# Osmotic pressure from solvent activity, and the van 't Hoff limit

**Problem.** Solvent 1 and non-electrolyte solute 2 form a liquid solution. A membrane that passes the solvent and holds back the solute separates it from pure solvent.

(a) Relate the osmotic pressure $\Pi$ to the solvent activity $a_1$ for a slightly compressible solvent.
(b) Derive $\Pi=cRT$ in the dilute limit.
(c) Expand $\Pi$ to second order in $x_2$ for the molar excess Gibbs energy $G^E=RT\,A\,x_1x_2$.
(d) Evaluate the compressibility term at $\Pi=$ 100 bar for a model of ethylene glycol in water.

Solve (a) to (c) by two methods.

## Conventions

- The pure solvent is at temperature $T$ and pressure $P_0$, the solution at $T$ and $P_0+\Pi$.
- The activity $a_i$ compares component $i$ in the solution with pure liquid $i$ at the same $T$ and $P$: $\mu_i=\mu_i^*(T,P)+RT\ln a_i$.
- The molar volume of the pure solvent is $V_1(P)=V_1\,[1-\kappa(P-P_0)]$. Here $V_1$ without an argument is the value at $P_0$, and $\kappa$ is the isothermal compressibility at $P_0$. A positive volume requires $\kappa\Pi<1$.
- The concentration $c$ is the amount of solute per volume of solution, with volumes taken at $P_0$: $c=x_2/(x_1V_1+x_2V_2)$.
- The parameter $A$ depends on neither composition nor pressure. The excess volume $(\partial G^E/\partial P)_{T,x}$ is then zero, and the partial molar volumes equal those of the pure liquids.

## Method 1: equal chemical potentials of the solvent

**Step 1. Equilibrium.** The solvent can cross the membrane, so its chemical potential is the same on both sides:

$$\mu_1^*(T,P_0)=\mu_1^*(T,P_0+\Pi)+RT\ln a_1 .$$

**Step 2. Pressure dependence.** Since $(\partial\mu_1^*/\partial P)_T=V_1(P)$,

$$-RT\ln a_1=\int_{P_0}^{P_0+\Pi}V_1(P)\,dP=\int_0^{\Pi}V_1(1-\kappa p)\,dp ,$$

and therefore

$$\boxed{\;\Pi V_1\left(1-\tfrac12\kappa\Pi\right)=-RT\ln a_1\;}$$

**Step 3. Solving for the pressure.** Let $y=-RT\ln a_1/V_1$, the osmotic pressure for $\kappa=0$. The boxed relation is the quadratic $\tfrac12\kappa\Pi^2-\Pi+y=0$. For $2\kappa y<1$ its root with $\kappa\Pi<1$ is

$$\Pi=\frac{1-\sqrt{1-2\kappa y}}{\kappa}=\frac{2y}{1+\sqrt{1-2\kappa y}} .$$

**Step 4. Activity from the excess Gibbs energy.** For amounts $n_1$ and $n_2$ the total excess Gibbs energy is $RT\,A\,n_1n_2/(n_1+n_2)$. Its derivative with respect to $n_1$ gives

$$\ln\gamma_1=A\left[\frac{n_2}{n_1+n_2}-\frac{n_1n_2}{(n_1+n_2)^2}\right]=A\,x_2^2 .$$

With $a_1=\gamma_1x_1$ and $x_1=1-x_2$,

$$-\ln a_1=-\ln(1-x_2)-A x_2^2=x_2+\left(\tfrac12-A\right)x_2^2+O(x_2^3).$$

**Step 5. Incompressible solvent.** Setting $\kappa=0$ in the boxed relation gives

$$\boxed{\;\frac{\Pi V_1}{RT}=x_2+\left(\tfrac12-A\right)x_2^2+O(x_2^3)\;}$$

**Step 6. Compressible solvent.** Let $u=\Pi V_1/RT$ and $b=\kappa RT/(2V_1)$. The first boxed relation becomes

$$u-bu^2=x_2+\left(\tfrac12-A\right)x_2^2+O(x_2^3).$$

Inserting $u=x_2+Cx_2^2+O(x_2^3)$ and comparing second-order terms gives $C-b=\tfrac12-A$. Hence

$$\frac{\Pi V_1}{RT}=x_2+\left(\tfrac12-A+\frac{\kappa RT}{2V_1}\right)x_2^2+O(x_2^3).$$

Compressibility thus enters at the same order in $x_2$ as the interaction parameter $A$, and it leaves the first-order term unchanged.

**Step 7. Dilute limit.** As $x_2\to0$, $\Pi V_1/(RTx_2)\to1$. The definition of $c$ gives $cV_1/x_2\to1$. The quotient of these two limits is

$$\boxed{\;\lim_{x_2\to0}\frac{\Pi}{cRT}=1\;}$$

which is the van 't Hoff law $\Pi=cRT$ to leading order.

## Method 2: integrating the solute's chemical potential

This method follows a series of solutions from $x_2=0$ to the final composition. Each is in osmotic equilibrium with the same pure solvent at $T$ and $P_0$.

**Step 1. Gibbs–Duhem equation along the series.** At constant $T$,

$$V\,dP=n_1\,d\mu_1+n_2\,d\mu_2 .$$

Every solution of the series has the solvent chemical potential $\mu_1^*(T,P_0)$, so $d\mu_1=0$. Per mole of solution,

$$\left[x_1V_1(P)+x_2V_2(P)\right]dP=x_2\,d\mu_2 .$$

**Step 2. Change in the solute's potential.** Pressure and composition both vary along the series:

$$d\mu_2=V_2(P)\,dP+RT\,d\ln a_2 .$$

On insertion the terms $x_2V_2(P)\,dP$ cancel, which leaves

$$x_1V_1(P)\,dP=RT\,x_2\,d\ln a_2 .$$

**Step 3. Solute activity.** The derivative of $A\,n_1n_2/(n_1+n_2)$ with respect to $n_2$ is $\ln\gamma_2=A x_1^2$. Thus

$$\ln a_2=\ln x_2+A(1-x_2)^2,\qquad \frac{d\ln a_2}{dx_2}=\frac1{x_2}-2A(1-x_2).$$

Multiplication by $x_2/x_1$ removes the singularity at $x_2=0$:

$$V_1(P)\,dP=RT\left[\frac1{1-x_2}-2A x_2\right]dx_2 .$$

**Step 4. Integration.** The series starts at $x_2=0$, $P=P_0$. With the linear volume law on the left,

$$\Pi V_1\left(1-\tfrac12\kappa\Pi\right)=RT\left[-\ln(1-x_2)-A x_2^2\right].$$

For $\kappa=0$, expansion of the logarithm gives

$$\frac{\Pi V_1}{RT}=x_2+\left(\tfrac12-A\right)x_2^2+O(x_2^3).$$

**Step 5. Relation to the solvent activity.** For any pressure-independent activities, the Gibbs–Duhem equation at fixed $T$ and $P$ reads $x_1\,d\ln a_1+x_2\,d\ln a_2=0$. The last equation of step 2 then becomes $V_1(P)\,dP=-RT\,d\ln a_1$. Integration from $a_1=1$ gives

$$\Pi V_1\left(1-\tfrac12\kappa\Pi\right)=-RT\ln a_1 ,$$

in agreement with Method 1.

**Step 6. Dilute limit.** At $x_2=0$ the equation before step 4 gives $d\Pi/dx_2=RT/V_1$, and the definition of $c$ gives $dc/dx_2=1/V_1$. Hence $d\Pi/dc=RT$ there. Since $\Pi$ and $c$ vanish together, $\Pi/(cRT)\to1$.

## Evaluation at the stated osmotic pressure

The temperature is 298.15 K. The model has these assumed parameters:

- $V_1=$ 18 cm³/mol and $V_2=$ 55 cm³/mol,
- $\kappa=$ 0.45 GPa⁻¹,
- $A=$ −0.5.

The results below belong to this model.

**Compressibility term.** At $\Pi=$ 100 bar, $\tfrac12\kappa\Pi=$ 0.00225. The first boxed relation gives $-\ln a_1=$ 0.072448. With $\kappa=0$ it would give 0.072611.

**Composition.** The mole fraction follows from

$$-\ln(1-x_2)-A x_2^2=-\ln a_1 .$$

For negative $A$ the left side rises monotonically on $0<x_2<1$, so the root is unique. It is $x_2=$ 0.067749. Leaving out $\kappa$ at the same pressure gives $x_2=$ 0.067892. The concentration at the first of these compositions is $c=$ 3300 mol/m³.

**Pressures at one composition.** All rows use $x_2=$ 0.067749.

| Expression for $\Pi$ | Value in bar |
|---|---|
| Full relation, with $\kappa$ | 100.00 |
| Full activity, $\kappa=0$ | 99.78 |
| Second order in $x_2$, with $\kappa$ | 99.82 |
| Second order in $x_2$, $\kappa=0$ | 99.62 |
| First order, $x_2RT/V_1$ | 93.30 |
| van 't Hoff, $cRT$ | 81.90 |

The first two rows differ by $\tfrac12\kappa\Pi^2=$ 0.225 bar. Compressibility raises $\Pi$ at fixed composition, because a smaller solvent volume needs a larger pressure to restore the same chemical potential. The difference between the full relation and $cRT$ is 80.5 times this shift.

The plot below shows the full relation, the first-order expression and $cRT$ against $x_2$, with $T=$ 298.15 K, $V_1=$ 18 cm³/mol, $V_2=$ 55 cm³/mol, $\kappa=$ 0.45 GPa⁻¹ and $A=$ −0.5 held fixed. The three curves leave the origin with the same slope, the van 't Hoff limit. As $x_2$ grows, both approximations fall increasingly below the full relation, $cRT$ more than the first-order line.

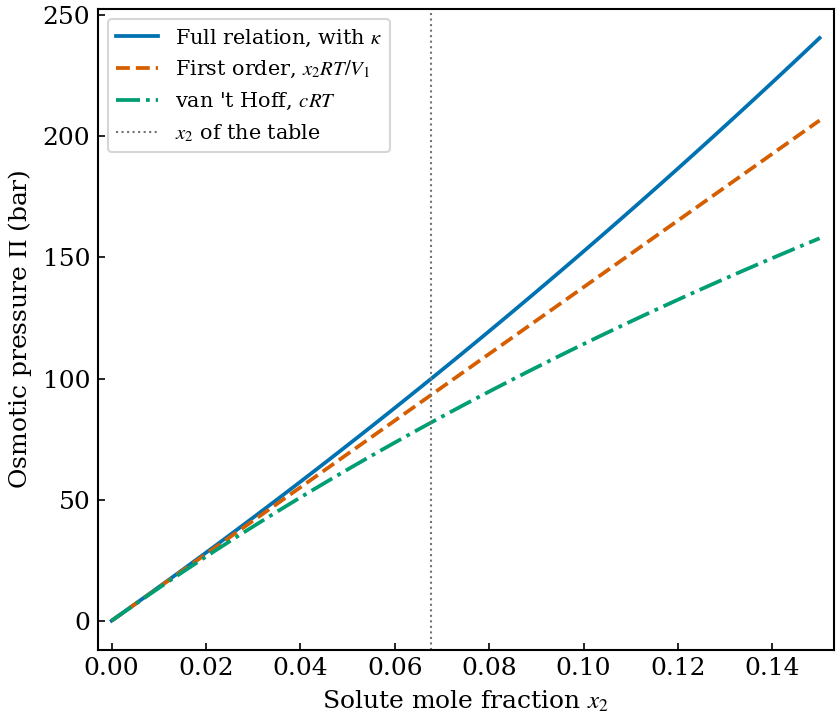

**Test of the linear volume law.** If the compressibility is constant instead, $V_1(P)=V_1e^{-\kappa(P-P_0)}$, and the factor $1-\tfrac12\kappa\Pi$ is replaced by

$$\frac{1-e^{-\kappa\Pi}}{\kappa\Pi}=1-\tfrac12\kappa\Pi+\tfrac16\kappa^2\Pi^2-\dots$$

At the stated pressure this changes the factor by 3.37 × 10⁻⁶. The term $\tfrac12\kappa\Pi$ is common to both volume laws.

## What each route assumes

**Both methods** assume equilibrium at uniform temperature, a membrane that holds back the solute completely, and the linear law for $V_1(P)$ with $\kappa\Pi<1$. The expansion in $x_2$ also assumes the stated form of $G^E$ with constant $A$.

**Method 1** compares two end states. Its general relation needs the solvent activity at the solution's own pressure $P_0+\Pi$. It needs neither the solute's chemical potential nor a zero excess volume. The solute's molar volume enters through the definition of $c$.

**Method 2** needs a continuous series of homogeneous equilibrium solutions from pure solvent to the final composition, and the solute activity along it. It assumes pressure-independent activities, so that the volumes add and the solute volume cancels. The solvent activity is not an input; step 5 recovers it from the solute activity.